# Absolute stability of a rapidly moving planar solidification front

**To be shown.** A planar front advances at speed $V$ into a dilute melt of composition $C_0$. With a constant partition coefficient $k$, a constant liquidus slope $m$ and zero thermal gradient, it is linearly stable at all wavelengths if and only if

$$V\ge V_a=\frac{|m|\,C_0\,(1-k)\,D}{k^2\,\Gamma},\qquad \Gamma=\frac{\gamma T_m}{L_v}.$$

## 1. Premises and conventions

1. **Geometry.** The solid grows in the $+z$ direction. The coordinate $z$ is measured in the frame that moves at the constant speed $V$ of the planar front. The front lies at $z=h(x,t)$ and the melt fills $z>h$. The two phases have the same density and the melt does not flow. The system is isotropic in the plane of the front, so the wave vector of a perturbation can be taken along $x$.

2. **Solute transport.** The solute atomic fraction $C$ diffuses in the melt with constant diffusivity $D$ and tends to $C_0$ far ahead of the front. There is no diffusion in the solid.

3. **Partition.** Melt of composition $C_I$ at the front freezes to solid of composition $kC_I$, with $0<k<1$. The coefficient $k$ need not have its equilibrium value, but it is a constant: it does not respond to changes of local speed, curvature or composition.

4. **Front temperature.** The front has the temperature $T_I=T_m+mC_I-\Gamma\kappa$, with no term that depends on its speed. Here $T_m$ is the melting point of the pure solvent and $m<0$ is constant. The curvature $\kappa$ is positive where the solid bulges into the melt.

5. **Temperature field.** The field is imposed as $T=T_0+Gz$ with $G\ge0$, and neither latent heat nor deformation of the front alters it. "Negligible thermal gradient" means $G=0$. We carry $G$ through the algebra and set it to zero afterwards.

The coefficient $\Gamma$ follows from a free-energy balance. To first order in an undercooling $\Delta T$, freezing releases the free energy $L_v\Delta T/T_m$ per unit volume, where $L_v$ is the latent heat per unit volume. Advancing a curved front of isotropic interfacial energy $\gamma$ costs $\gamma\kappa$ per unit volume. The two balance at $\Delta T=\Gamma\kappa$ with $\Gamma=\gamma T_m/L_v$.

Perturbations are infinitesimal, bounded in the melt and proportional to $e^{\sigma t+iqx}$. The front is called **stable** if no mode with $q>0$ has $\operatorname{Re}\sigma\ge0$, and **unstable** if some such mode has $\operatorname{Re}\sigma>0$. The case $q=0$ leaves the front flat and is excluded.

## 2. Governing equations

Subscripts $t$, $x$ and $z$ denote partial derivatives. In the moving frame the diffusion equation is

$$C_t=D\,(C_{xx}+C_{zz})+V C_z. \tag{1}$$

A front with normal speed $v_n$ rejects solute at the rate $v_n(1-k)C_I$ per unit area, and diffusion carries it into the melt: $v_n(1-k)C_I=-D\,\partial C/\partial n$. With $N=\sqrt{1+h_x^2}$ we have $v_n=(V+h_t)/N$ and $\partial C/\partial n=(C_z-h_xC_x)/N$. The factor $N$ cancels, leaving

$$(V+h_t)(1-k)\,C=-D\,(C_z-h_xC_x)\qquad\text{at } z=h. \tag{2}$$

Premises 4 and 5 must give the same temperature at the front:

$$T_0+Gh=T_m+mC-\Gamma\kappa\qquad\text{at } z=h,\qquad \kappa=-\frac{h_{xx}}{N^3}. \tag{3}$$

## 3. The steady planar front

For $h=0$, equation (1) reduces to $D\bar C''+V\bar C'=0$. The solution that tends to $C_0$ is $\bar C=C_0+C_1e^{-Vz/D}$. Condition (2) requires $(1-k)(C_0+C_1)=C_1$, so $C_1=C_0(1-k)/k$ and

$$\bar C(z)=C_0\left[1+\frac{1-k}{k}\,e^{-Vz/D}\right]. \tag{4}$$

The melt at the front has the composition $C_0/k$, the solid has $C_0$, and (3) fixes $T_0=T_m+mC_0/k$. The derivatives at the front are

$$G_c\equiv\bar C'(0)=-\frac{V}{D}\,\frac{(1-k)C_0}{k},\qquad \bar C''(0)=-\frac VD\,G_c. \tag{5}$$

Both $m$ and $G_c$ are negative, so their product is positive:

$$mG_c=\frac{V\,\Delta T_0}{D},\qquad \Delta T_0\equiv\frac{|m|\,C_0(1-k)}{k}. \tag{6}$$

## 4. Linear perturbation

Put

$$h=\delta\,e^{\sigma t+iqx},\qquad C=\bar C(z)+a\,e^{-pz}\,e^{\sigma t+iqx}.$$

**Diffusion equation.** Substitution in (1) gives

$$\sigma=Dp^2-Vp-Dq^2, \tag{7}$$

whose roots are

$$p=\frac{V}{2D}\pm\sqrt w,\qquad w=\frac{V^2}{4D^2}+q^2+\frac{\sigma}{D}.$$

Suppose $\operatorname{Re}\sigma\ge0$ and $q>0$. Then $\operatorname{Re}w>V^2/4D^2$, and the principal square root obeys

$$\operatorname{Re}\sqrt w=\sqrt{\frac{|w|+\operatorname{Re}w}{2}}\ge\sqrt{\operatorname{Re}w}>\frac{V}{2D}.$$

The minus sign gives $\operatorname{Re}p<0$, a perturbation that is unbounded in the melt, and is rejected. Every mode that does not decay in time therefore has

$$\operatorname{Re}p>V/D. \tag{8}$$

**Composition at the front.** The displaced front samples the steady profile at $z=h$. To first order, the amplitude of the change in $C_I$ is

$$c_I=a+G_c\,\delta.$$

**Temperature condition.** To first order $\kappa=q^2h$, so (3) becomes

$$m\,c_I=(G+\Gamma q^2)\,\delta. \tag{9}$$

**Solute balance.** The product $h_xC_x$ is of second order. The first-order terms of (2) are

$$\sigma\delta\,\frac{(1-k)C_0}{k}+V(1-k)\,c_I=-D\left[\bar C''(0)\,\delta-pa\right].$$

By (5), $(1-k)C_0/k=-DG_c/V$ and $-D\bar C''(0)=VG_c$. Inserting these and $a=c_I-G_c\delta$, and dividing by $D$, we obtain

$$\left[p-(1-k)\frac VD\right]c_I=G_c\,\delta\left[p-\frac VD-\frac{\sigma}{V}\right]. \tag{10}$$

**Dispersion relation.** If $\delta=0$, equation (9) gives $c_I=0$ and hence $a=0$, so a nontrivial mode has $\delta\neq0$. Eliminating $c_I$ between (9) and (10) yields

$$mG_c\left[p-\frac VD-\frac{\sigma}{V}\right]=(G+\Gamma q^2)\left[p-(1-k)\frac VD\right]. \tag{11}$$

## 5. Reduction to a quadratic

Measure lengths in $D/V$ and times in $D/V^2$, and define

$$Q=\frac{qD}{V},\qquad s=\frac{\sigma D}{V^2},\qquad u=\frac{pD}{V}-1,$$

$$A=\frac{\Gamma V}{D\,\Delta T_0},\qquad g=\frac{GD}{V\,\Delta T_0},\qquad B=g+AQ^2.$$

By (6), $B=(G+\Gamma q^2)/mG_c$, which is positive for $Q>0$. Equations (7) and (11) become

$$s=u(1+u)-Q^2,\qquad u-s=B\,(u+k). \tag{12}$$

The first gives $u-s=Q^2-u^2$. Substituting this in the second removes $s$:

$$P(u)\equiv u^2+Bu+(kB-Q^2)=0. \tag{13}$$

By (8), a mode with $\operatorname{Re}s\ge0$ requires a root of (13) with $\operatorname{Re}u>0$. Non-real roots have the real part $-B/2<0$ and cannot meet this requirement. Any mode that does not decay thus has real $u$ and, by (12), real $s$: there is no oscillatory instability.

## 6. Sufficiency: stability for $kA\ge1$

The constant term of (13) is

$$kB-Q^2=kg+(kA-1)\,Q^2.$$

If $kA\ge1$, this term is non-negative for every $Q$ and every $g\ge0$. Since $B>0$, it follows that $P(u)>0$ for all $u>0$. Equation (13) then has no positive root, and by Section 5 no mode has $\operatorname{Re}s\ge0$. The front is stable at all wavelengths.

## 7. Necessity: instability for $kA<1$

Let $u_0$ be the positive value of $u$ that corresponds to $s=0$:

$$u_0(1+u_0)=Q^2,\qquad u_0=\sqrt{\tfrac14+Q^2}-\tfrac12.$$

It rises monotonically from zero to infinity with $Q$. By (12), a positive root $u$ gives $s>0$ if and only if $u>u_0$. For $u>0$ the polynomial $P$ increases without bound, so it has a root above $u_0$ if and only if $P(u_0)<0$.

Using $Q^2=u_0(1+u_0)$ we find $P(u_0)=B(u_0+k)-u_0$. The wave number $Q$ therefore grows if and only if

$$g<\Phi\equiv\frac{u_0}{u_0+k}-AQ^2. \tag{14}$$

The first term of $\Phi$ comes from the solute field and favours growth. The second comes from capillarity and opposes it.

Now set $g=0$. Multiplying (14) by the positive factor $(u_0+k)/u_0$ turns it into

$$A\,(1+u_0)(k+u_0)<1. \tag{15}$$

The left side increases monotonically from its limit $kA$ at $Q\to0$. For $kA<1$ the inequality consequently holds throughout a band $0<Q<Q_c$. Equality in (15) gives the edge of the band:

$$u_c=\frac12\left[\sqrt{(1-k)^2+\frac4A}-(1+k)\right],\qquad Q_c=\sqrt{u_c(1+u_c)}. \tag{16}$$

All wavelengths longer than

$$\Lambda_c=\frac{2\pi D}{V\,Q_c} \tag{17}$$

grow. As $kA\to1$ from below, the square root in $u_c$ tends to $1+k$. Then $Q_c\to0$ and $\Lambda_c\to\infty$, so the longest waves are the last to be stabilised.

For small $Q$ we have $u_0\simeq Q^2$ and $\Phi\simeq(1/k-A)\,Q^2$. The solute and capillary terms are both quadratic in the wave number, which is why capillarity can prevail even at arbitrarily long wavelengths. In this limit the ratio of the capillary term to the solute term is $kA$, which is proportional to $V$.

## 8. Result

Sections 6 and 7 show that, at $G=0$, the front is stable if and only if $kA=k\Gamma V/(D\,\Delta T_0)\ge1$. With $\Delta T_0$ from (6), the condition is

$$\boxed{\,V\ge V_a=\frac{D\,\Delta T_0}{k\,\Gamma}=\frac{|m|\,C_0\,(1-k)\,D}{k^2\,\Gamma},\qquad \Gamma=\frac{\gamma T_m}{L_v}\,} \tag{18}$$

It holds for infinitesimal perturbations under premises 1 to 5. Three consequences follow.

- **Lengths.** The condition is equivalent to $D/V\le k\,\Gamma/\Delta T_0$: the diffusion length must not exceed $k$ times the capillary length $\Gamma/\Delta T_0$.

- **Thermal gradient.** Section 6 covers every $G\ge0$, so a front with $V\ge V_a$ is stable whatever the size of a non-negative gradient. In this sense the stability is absolute.

- **Solute trapping.** The factor $(1-k)/k^2$ decreases monotonically on $0<k<1$, so a larger $k$ lowers $V_a$ at fixed $m$. At a given speed, (18) reads $k^2\ge\beta(1-k)$ with $\beta=|m|C_0D/(\Gamma V)$. The front is therefore stable for

$$k\ge k_*=\tfrac12\left(\sqrt{\beta^2+4\beta}-\beta\right). \tag{19}$$

## 9. Numerical illustration

Consider a model of silicon with $C_0$ = 0.1 atomic percent antimony, resolidifying at $V$ = 2 m/s with $G=0$. The following parameters are assumed round values, so the results are those of the model.

| Parameter | Assumed value |
|---|---|
| Diffusivity in the melt, $D$ | 10⁻⁸ m²/s |
| Magnitude of the slope $m$ | 500 K per unit atomic fraction |
| Interfacial energy, $\gamma$ | 0.4 J/m² |
| Melting point, $T_m$ | 1700 K |
| Latent heat per volume, $L_v$ | 4 × 10⁹ J/m³ |
| $k$ with strong trapping | 0.7 |
| $k$ with weak trapping | 0.05 |

These values give $\Gamma$ = 1.70 × 10⁻⁷ K·m and a diffusion length $D/V$ = 5 nm. Equations (4), (6) and (18) then yield:

| Quantity | Strong trapping | Weak trapping |
|---|---|---|
| $C_0/k$ (atomic percent) | 0.143 | 2 |
| $\Delta T_0$ (K) | 0.214 | 9.50 |
| $V_a$ (m/s) | 0.0180 | 11.2 |
| $V/V_a=kA$ | 111 | 0.179 |

With weak trapping $V<V_a$. Equations (16) and (17) give $Q_c$ = 0.469, and all wavelengths longer than $\Lambda_c$ = 67.0 nm grow.

By (19), with $\beta$ = 0.0147, the unstable band closes when $k$ reaches $k_*$ = 0.114. The strongly trapping front lies above this value. Its speed of 2 m/s is 111 times its threshold $V_a$ = 0.0180 m/s, so it is stable against all wavelengths.

The partition coefficient $k$ is varied in the plot of the threshold $V_a$ from (18), with $C_0$ = 0.1 atomic percent, $G=0$ and the tabulated $D$, $m$ and $\Gamma$ held fixed. The threshold falls monotonically and crosses the front speed $V$ = 2 m/s at $k_*$ = 0.114. The weakly trapping front, $k$ = 0.05, lies to the left of the crossing, where $V<V_a$ and long waves grow, and the strongly trapping front, $k$ = 0.7, lies to the right, where the front is stable.

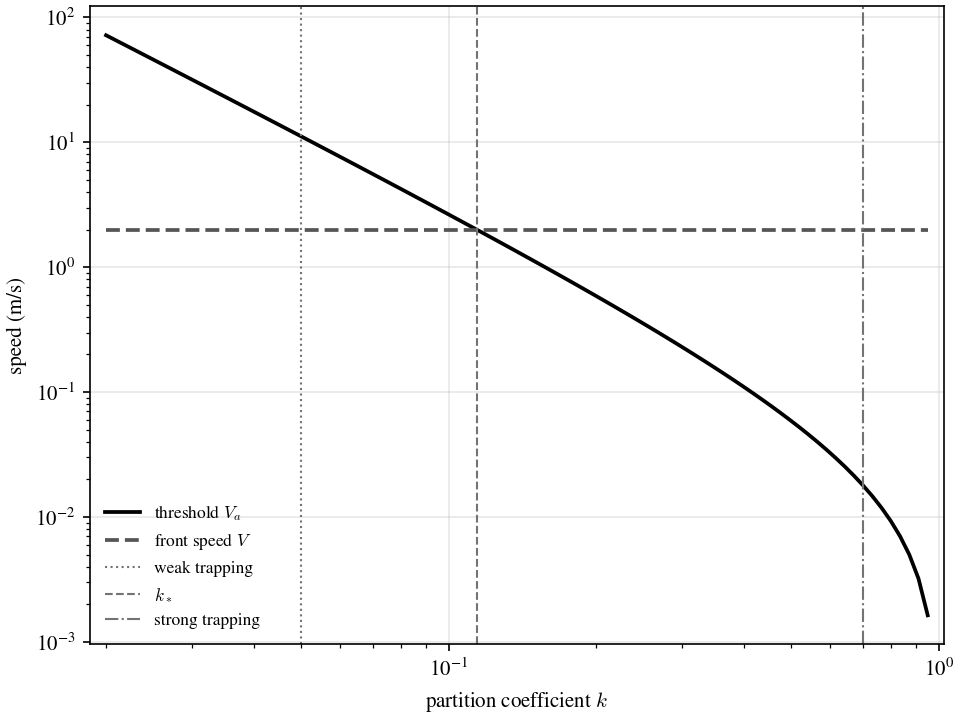

